# First-order intensity asymmetry of two stacked gratings

**To be shown.** Two weak, symmetric gratings of equal pitch $P$ lie one above the other, and the upper one is displaced by the overlay $e$. At normal incidence the two first reflected orders have the intensities

$$I_{\pm1}=A^2+B^2+2AB\cos\left(\beta\pm\frac{2\pi e}{P}\right),$$

so that

$$I_{+1}-I_{-1}=-4AB\,\sin\beta\,\sin\frac{2\pi e}{P}.$$

Here $A$ and $B$ are the moduli of the first-order amplitudes of the upper and the lower grating, and $\beta$ is their relative phase at zero overlay. The solution derives these relations from Maxwell's equations, gives formulas for $A$, $B$ and $\beta$, and evaluates them for a model of a resist grating over an etched silicon grating.

## 1. Premises and conventions

**P1 (geometry).** The $x$ axis runs across the lines, the $y$ axis along them, and the $z$ axis points down into the stack. The structure is infinite in $x$ and $y$ and independent of $y$. Air, with relative permittivity 1, fills $z<0$. A uniform substrate of relative permittivity $\varepsilon_s$ fills $z>L$. The upper grating occupies $0<z<h_a$ and the lower grating $L-h_b<z<L$. Any films between them are planar.

**P2 (materials).** All media are linear, isotropic and non-magnetic. Fields vary in time as $\exp(-i\omega t)$, so that absorption corresponds to $\operatorname{Im}\varepsilon>0$. No layer amplifies, $\operatorname{Im}\varepsilon\ge0$, and the substrate absorbs, $\operatorname{Im}\varepsilon_s>0$.

**P3 (gratings).** Both gratings have the pitch $P$, and $K=2\pi/P$. Each is mirror symmetric about the centre of one of its lines. That centre lies at $x=0$ for the lower grating and at $x=e$ for the upper grating. A positive overlay therefore means that the upper grating is displaced towards $+x$.

**P4 (light).** A plane wave of unit amplitude and vacuum wavelength $\lambda<P$ falls normally on the stack, with its electric field along the lines. Its wavenumber is $k=2\pi/\lambda$. The total field has the period $P$ of the structure, and the scattered waves travel or decay away from the stack.

**P5 (weak gratings).** The field is expanded in powers of the lateral modulation of the permittivity, and the diffracted amplitudes are kept to first order. The laterally averaged stack is treated without expansion.

The order $m$ is the part of the field that varies as $\exp(+imKx)$, so that order $+1$ leaves towards $+x$. Its intensity $I_m$ is the fraction of the incident power that it carries back into the air. The letter $e$ denotes the overlay throughout, and exponentials are written as $\exp$.

## 2. The wave equation

By P1 and P4 the electric field is $\mathbf E=E(x,z)\,\hat{\mathbf y}$. It does not depend on $y$, so $\nabla\cdot\mathbf E=0$ and $\nabla\times\nabla\times\mathbf E=-\nabla^2\mathbf E$. Maxwell's curl equations are

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\,\mathbf E .$$

Taking the curl of the first and inserting the second gives, with $k^2=\omega^2\mu_0\varepsilon_0$,

$$\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+k^2\varepsilon(x,z)\,E=0. \tag{1}$$

The first curl equation also gives $H_x=(i/\omega\mu_0)\,\partial E/\partial z$. Tangential fields are continuous, so $E$ and $\partial E/\partial z$ are continuous across every horizontal interface. The time-averaged Poynting flux in the downward direction is

$$S_z=-\tfrac12\operatorname{Re}\left(EH_x^*\right)=\frac{1}{2\omega\mu_0}\operatorname{Im}\left(E^*\frac{\partial E}{\partial z}\right). \tag{2}$$

## 3. The overlay as a phase of the Fourier coefficients

Split the permittivity into its average over one period and the modulations of the two gratings:

$$\varepsilon(x,z)=\bar\varepsilon(z)+f(x-e,z)+g(x,z). \tag{3}$$

The function $f$ vanishes outside the upper grating layer, and $g$ vanishes outside the lower one. Both have period $P$ and zero mean in $x$. A shift does not change the average of a periodic function, so $\bar\varepsilon(z)$ is independent of $e$.

Define the Fourier coefficients

$$f_m(z)=\frac1P\int_{-P/2}^{P/2}f(x,z)\exp(-imKx)\,dx,$$

and $g_m(z)$ in the same way. For the displaced grating, substitute $x'=x-e$. The integrand is periodic, so the interval of integration may be moved back, and

$$\frac1P\int_{-P/2}^{P/2}f(x-e,z)\exp(-imKx)\,dx=f_m(z)\exp(-imKe).$$

The pitches are equal, so both modulations expand in the same functions $\exp(imKx)$. The total modulation has the coefficients

$$v_m(z)=f_m(z)\exp(-imKe)+g_m(z),\qquad v_0=0. \tag{4}$$

By P3, $f$ and $g$ are even in their first argument. The substitution $x\to-x$ in the defining integral then gives

$$f_{-m}=f_m,\qquad g_{-m}=g_m. \tag{5}$$

No complex conjugation enters this step, so (5) holds for absorbing gratings as well as for transparent ones.

## 4. Equations for the diffraction orders

By P4 the field can be written as $E=\sum_m E_m(z)\exp(imKx)$. Insert this series and (3) into (1), and collect the coefficient of $\exp(imKx)$. With primes for derivatives in $z$,

$$E_m''+p_m^2(z)\,E_m=-k^2\sum_n v_{m-n}E_n,\qquad p_m^2(z)=k^2\bar\varepsilon(z)-m^2K^2. \tag{6}$$

The right side vanishes in the air and in the substrate. There the conditions of P4 require

$$E_m=\delta_{m0}\exp(ikz)+r_m\exp(-iq_mz)\qquad(z\le0), \tag{7}$$

$$E_m=t_m\exp\left[is_m(z-L)\right]\qquad(z\ge L), \tag{8}$$

where

$$q_m=\sqrt{k^2-m^2K^2},\qquad s_m=\sqrt{k^2\varepsilon_s-m^2K^2}.$$

Both roots are taken with non-negative real and imaginary parts. Since $\operatorname{Im}s_m^2>0$ by P2, we have $\operatorname{Re}s_m>0$ for every $m$. Since $\lambda<P$, the root $q_1=q_{-1}$ is real and positive. The first orders thus propagate in the air, at the angles $\pm\theta$ from the normal given by

$$\sin\theta=\frac Kk=\frac\lambda P,\qquad q_1=k\cos\theta. \tag{9}$$

Averaging (2) over one period removes all products of different orders. Apart from the common factor $1/(2\omega\mu_0)$, the incident wave carries the downward flux $k$, and each first order carries the upward flux $q_1|r_{\pm1}|^2$. Hence

$$I_{\pm1}=\frac{q_1}{k}\,|r_{\pm1}|^2. \tag{10}$$

## 5. The fields of the averaged stack

Without modulation the equations (6) decouple into

$$u''+p_m^2(z)\,u=0. \tag{11}$$

**Lemma.** A solution of (11) that has the form $r\exp(-iq_mz)$ in the air and $t\exp[is_m(z-L)]$ in the substrate vanishes identically.

*Proof.* Put $\Phi=\operatorname{Im}(u^*u')$, which is continuous in $z$. By (11) and P2,

$$\Phi'=\operatorname{Im}(u^*u'')=-k^2\,|u|^2\operatorname{Im}\bar\varepsilon\le0,$$

so $\Phi(L)\le\Phi(0)$. The assumed forms give $\Phi(0)=-|r|^2\operatorname{Re}q_m\le0$ and $\Phi(L)=|t|^2\operatorname{Re}s_m$. With $\operatorname{Re}s_m>0$ these statements force $t=0$. Then $u$ and $u'$ both vanish at $z=L$, and the solution of the linear equation (11) with these initial values is zero.

For $m=0$ and $m=1$, let $U_m$ be the solution of (11) with

$$U_m(L)=1,\qquad U_m'(L)=is_m. \tag{12}$$

In the air it is a sum of a downward wave $\exp(iq_mz)$ and an upward wave $\exp(-iq_mz)$. The amplitude of the downward wave follows from the value and the slope at $z=0$:

$$N_m=\frac12\left[U_m(0)+\frac{U_m'(0)}{iq_m}\right]. \tag{13}$$

By the lemma $N_m\ne0$, and we may define $u_m=U_m/N_m$. In the air this function is

$$u_m=\exp(iq_mz)+\rho_m\exp(-iq_mz), \tag{14}$$

where $\rho_m$ is the reflection coefficient of the averaged stack. Thus $u_0$ is the field in that stack under unit illumination at normal incidence, and $u_1$ is the field under unit illumination at the angle $\theta$.

Two properties are needed below. First, $m$ enters (11) and (12) through $m^2$, so the same function $u_1$ serves for the orders $+1$ and $-1$. Second, $u_0$ and $u_1$ are independent of $e$, because $\bar\varepsilon$ is.

## 6. The first-order amplitudes

To apply P5, replace $v_m$ by $\eta v_m$, write $E_m=E_m^{(0)}+\eta E_m^{(1)}+\dots$, compare equal powers of $\eta$ in (6), and set $\eta=1$ at the end.

At order $\eta^0$ each $E_m^{(0)}$ obeys (11). The orders $m\ne0$ contain no incident wave and vanish by the lemma. The order $m=0$ is $u_0$. Therefore $E_m^{(0)}=\delta_{m0}u_0$.

At order $\eta^1$ the sum in (6) reduces to its term $n=0$. For $m=\pm1$, with the abbreviation $\psi=E_m^{(1)}$,

$$\psi''+p_1^2(z)\,\psi=-k^2v_m(z)\,u_0(z). \tag{15}$$

The function $\psi$ has the outgoing forms (7) and (8), and by the lemma it is unique. To find $r_m$, form the Wronskian

$$W=u_1\psi'-u_1'\psi,$$

which is continuous at the interfaces. Differentiate it, and use (11) for $u_1$ and (15) for $\psi$. The terms in $p_1^2$ cancel:

$$W'=u_1\psi''-u_1''\psi=-k^2v_m\,u_0u_1. \tag{16}$$

At $z=L$ both $u_1$ and $\psi$ are proportional to $\exp[is_1(z-L)]$, so $W(L)=0$. At $z=0$, equations (7) and (14) give

$$W(0)=(1+\rho_1)(-iq_1r_m)-iq_1(1-\rho_1)\,r_m=-2iq_1r_m.$$

Integrating (16) from $0$ to $L$ now yields

$$2iq_1r_m=-k^2\int_0^Lv_m\,u_0u_1\,dz,$$

that is,

$$r_{\pm1}=\frac{ik^2}{2q_1}\int_0^Lv_{\pm1}(z)\,u_0(z)\,u_1(z)\,dz. \tag{17}$$

This expression is linear in the modulation, so the contributions of the two gratings add. Insert (4), use (5) to replace $f_{-1}$ by $f_1$ and $g_{-1}$ by $g_1$, and absorb the flux factor of (10):

$$\sqrt{\frac{q_1}{k}}\;r_{\pm1}=a\exp(\mp iKe)+b, \tag{18}$$

with

$$a=\frac{ik^2}{2\sqrt{kq_1}}\int_0^{h_a}f_1\,u_0u_1\,dz,\qquad b=\frac{ik^2}{2\sqrt{kq_1}}\int_{L-h_b}^{L}g_1\,u_0u_1\,dz. \tag{19}$$

The complex numbers $a$ and $b$ are the same for both orders and are independent of $e$. The overlay appears in (18) as a phase of the upper grating's wave, with opposite signs in the two orders.

## 7. The intensities and their asymmetry

For non-zero $a$ and $b$ define

$$A=|a|,\qquad B=|b|,\qquad \beta=\arg b-\arg a, \tag{20}$$

so that $a^*b=AB\exp(i\beta)$. Thus $\beta$ is the phase of the lower grating's wave minus that of the upper grating's wave at $e=0$. Through $u_0$ and $u_1$ it contains the propagation between the gratings and the reflections within the averaged stack. Through $f_1$ and $g_1$ it contains the phases of the permittivity contrasts.

By (10) and (18),

$$I_{\pm1}=\left|a\exp(\mp iKe)+b\right|^2=|a|^2+|b|^2+2\operatorname{Re}\left[a^*b\,\exp(\pm iKe)\right].$$

With (20) and $K=2\pi/P$ this is

$$\boxed{I_{\pm1}=A^2+B^2+2AB\cos\left(\beta\pm\frac{2\pi e}{P}\right)} \tag{21}$$

In the difference $\Delta I=I_{+1}-I_{-1}$ the terms $A^2+B^2$ cancel. The addition theorem gives

$$\cos(\beta+Ke)-\cos(\beta-Ke)=-2\sin\beta\,\sin Ke,$$

and therefore

$$\boxed{\Delta I=-4AB\,\sin\beta\,\sin\frac{2\pi e}{P}} \tag{22}$$

Equations (21) and (22) hold under P1 to P5. Equal pitch put both gratings into the same orders in (4). Mirror symmetry gave (5). Normal incidence gave both first orders the same $q_1$ and $u_1$. Weakness made the amplitude (17) linear in the modulation, and the intensities are accordingly the terms of second order in it.

## 8. Consequences

**Dependence on the overlay.** Write (22) as

$$\Delta I=G\sin Ke,\qquad G=-4AB\sin\beta. \tag{23}$$

The asymmetry is odd in $e$ and has the period $P$. For $G\ne0$ it vanishes at the integer multiples of $P/2$ and reaches its greatest magnitude $|G|$ at $e=\pm P/4$. Its slope at zero overlay is

$$\left.\frac{d\,\Delta I}{de}\right|_{e=0}=GK=-\frac{8\pi}{P}AB\sin\beta. \tag{24}$$

**Dependence on the phase.** At fixed $A$ and $B$ the magnitude of this slope is greatest for $\beta=\pm\pi/2$. For $\beta=0$ or $\beta=\pi$ the two orders are equally bright at every overlay, and the asymmetry carries no information on $e$.

**Choice of origin.** A displacement $x_0$ of both gratings multiplies both terms of (18) by $\exp(\mp iKx_0)$, by the shift rule of Section 3. The intensities are unchanged, so they depend on the relative displacement of the gratings and not on the position of the pair.

**Recovery of the overlay.** A single value of $\Delta I$ does not separate $e$ from $G$. Take two targets with the same stack and the same overlay, whose upper gratings carry the additional known displacements $+d$ and $-d$, with $0<d<P/4$. By (23) their asymmetries are

$$\Delta_+=G\sin K(e+d),\qquad \Delta_-=G\sin K(e-d).$$

The addition theorem gives

$$\Delta_++\Delta_-=2G\sin Ke\,\cos Kd,\qquad \Delta_+-\Delta_-=2G\cos Ke\,\sin Kd.$$

For $G\ne0$ and $|e|<P/4$ the second expression is non-zero, and $G$ cancels in the quotient, which equals $\tan Ke/\tan Kd$. In this range $Ke$ lies on the principal branch of the arctangent, so

$$e=\frac{P}{2\pi}\arctan\left[\frac{\Delta_++\Delta_-}{\Delta_+-\Delta_-}\,\tan\frac{2\pi d}{P}\right]. \tag{25}$$

This determines the overlay without knowledge of $A$, $B$ or $\beta$.

## 9. Numerical illustration

### The model

The pitch is $P$ = 600 nm and the wavelength is $\lambda$ = 532 nm. The overlay is $e$ = 8 nm and the bias is $d$ = 20 nm. A resist grating over an etched silicon grating is represented by the following model. All its indices, thicknesses and line widths are assumed parameters, and the results are those of the model.

- The upper grating has rectangular resist lines of index $n_r$ = 1.5 and height $h_a$ = 30 nm, with air between them.
- Beneath it lies a planar film of index $n_f$ = 1.6 and thickness 140 nm.
- The lower grating has rectangular trenches of depth $h_b$ = 10 nm, filled with the film material. They are etched into a substrate that stands for silicon and has the index $n_s$ = 4.0 + 0.05 $i$, with $\varepsilon_s=n_s^2$.
- In both gratings the lines occupy the fraction $w$ = 0.5 of the pitch.

From (9), $\theta$ = 62.5° and $q_1/k$ = 0.4624.

### Fourier coefficients

Consider a rectangular line of width $wP$ and permittivity $\varepsilon_l$, between gaps of permittivity $\varepsilon_g$. The mean is $\bar\varepsilon=w\varepsilon_l+(1-w)\varepsilon_g$, and the first coefficient is

$$\frac{\varepsilon_l-\varepsilon_g}{P}\int_{-wP/2}^{wP/2}\exp(-iKx)\,dx=(\varepsilon_l-\varepsilon_g)\,\frac{\sin\pi w}{\pi}. \tag{26}$$

For the upper grating, $\varepsilon_l=n_r^2$ and $\varepsilon_g=1$. This gives $\bar\varepsilon$ = 1.625 and $f_1$ = 0.3979.

For the lower grating, $\varepsilon_l=n_s^2$ and $\varepsilon_g=n_f^2$. This gives $\bar\varepsilon$ = 9.279 + 0.200 $i$ and $g_1$ = 4.277 + 0.127 $i$.

### Fields and overlap integrals

The averaged stack consists of three uniform layers. In a layer whose bottom lies at $z_b$, the solution of (11) at the height $\zeta=z_b-z$ is

$$U_m=C_m\cos p_m\zeta+D_m\sin p_m\zeta,\qquad U_m'=p_m\left(C_m\sin p_m\zeta-D_m\cos p_m\zeta\right), \tag{27}$$

with $C_m=U_m(z_b)$ and $D_m=-U_m'(z_b)/p_m$. Start from (12), apply (27) to the lower grating layer, the film and the upper grating layer in turn, and obtain $N_0$ and $N_1$ from (13).

The coefficients $f_1$ and $g_1$ are constant within their layers, so (19) requires the integral $J=\int u_0u_1\,dz$ over each grating layer. For a layer of thickness $h$, put $\sigma=p_0+p_1$ and $\tau=p_0-p_1$. Converting the products of sines and cosines into sums and integrating term by term gives

$$\begin{aligned}2N_0N_1J={}&(C_0C_1+D_0D_1)\frac{\sin\tau h}{\tau}+(C_0C_1-D_0D_1)\frac{\sin\sigma h}{\sigma}\\&+(D_0C_1+C_0D_1)\frac{1-\cos\sigma h}{\sigma}+(D_0C_1-C_0D_1)\frac{1-\cos\tau h}{\tau}.\end{aligned} \tag{28}$$

With $J_a$ for the upper layer and $J_b$ for the lower one, (19) becomes

$$a=\frac{ik^2f_1J_a}{2\sqrt{kq_1}},\qquad b=\frac{ik^2g_1J_b}{2\sqrt{kq_1}}.$$

| Quantity | Real part | Imaginary part |
|---|---|---|
| $N_0$ | -2.325 | 0.708 |
| $N_1$ | -3.972 | -0.588 |
| $J_a$ (nm) | 2.532 | 5.433 |
| $J_b$ (nm) | 0.974 | -0.321 |
| $a$ | -0.01877 | 0.00875 |
| $b$ | 0.01083 | 0.03655 |

### Intensities and overlay

By (20), $A$ = 0.02071, $B$ = 0.03812 and $\beta$ = -81.5°. Equations (23) and (24) then give $G$ = 0.003123 and a slope at zero overlay of 3.27 × 10⁻⁵ per nm. In this model $\sin\beta$ is negative, so a small positive overlay makes order $+1$ the brighter one.

Equations (21) and (22) give the following fractions of the incident power for the unbiased target and the two biased targets.

| Target | Displacement (nm) | $I_{+1}$ | $I_{-1}$ | $\Delta I$ |
|---|---|---|---|---|
| unbiased | 8 | 0.002245 | 0.001983 | 2.613 × 10⁻⁴ |
| bias $+d$ | 28 | 0.002556 | 0.001653 | 9.027 × 10⁻⁴ |
| bias $-d$ | -12 | 0.001917 | 0.002309 | −3.914 × 10⁻⁴ |

For the unbiased target, the overlay of 8 nm corresponds to the phase $Ke$ = 0.0838 rad and produces the asymmetry $\Delta I$ = 2.61 × 10⁻⁴, which is 6.18 % of the sum of the two first-order intensities.

Equations (21) and (22) are plotted against the overlay over about one pitch, for the model stack with $P$ = 600 nm and $\lambda$ = 532 nm, so that $\beta$ stays at -81.5°. The intensities $I_{+1}$ and $I_{-1}$ are mirror images of each other about $e=0$ and cross there and at $e=\pm P/2$. Their difference $\Delta I$ is odd in $e$, nearly linear at small overlay, and reaches its greatest magnitude $|G|$ = 0.003123 at $e=\pm P/4$.

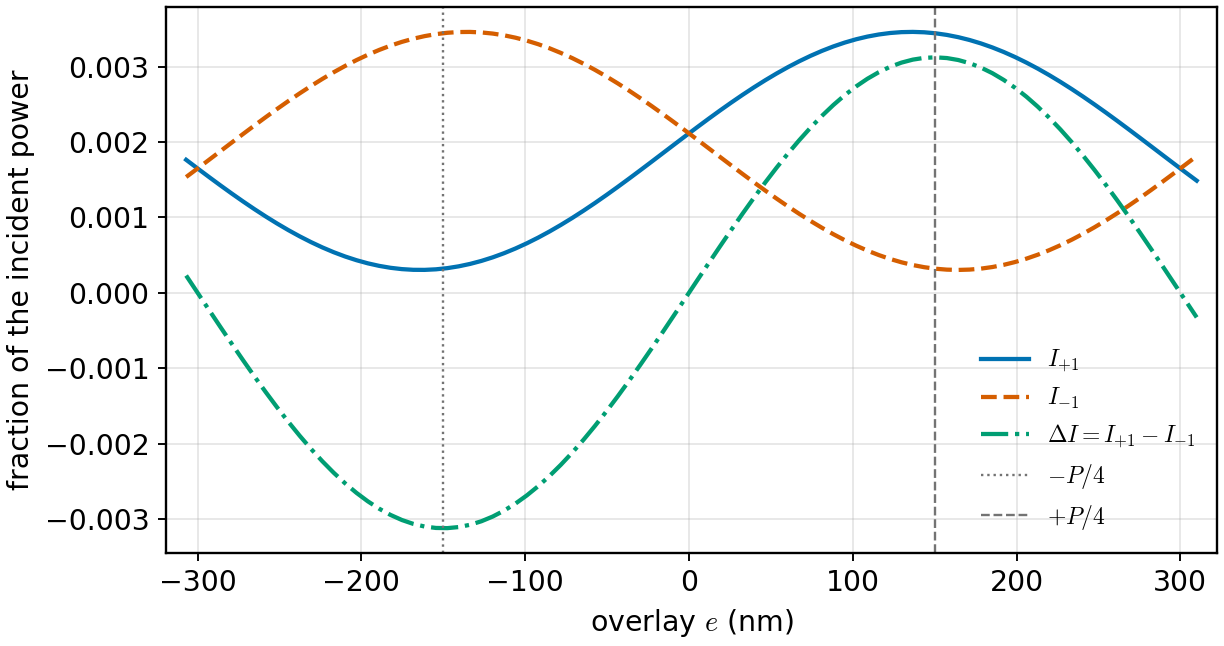

For the biased pair, $(\Delta_++\Delta_-)/(\Delta_+-\Delta_-)$ = 0.3951 and $\tan Kd$ = 0.2126. Equation (25) returns $e$ = 8.00 nm, the overlay put into the model.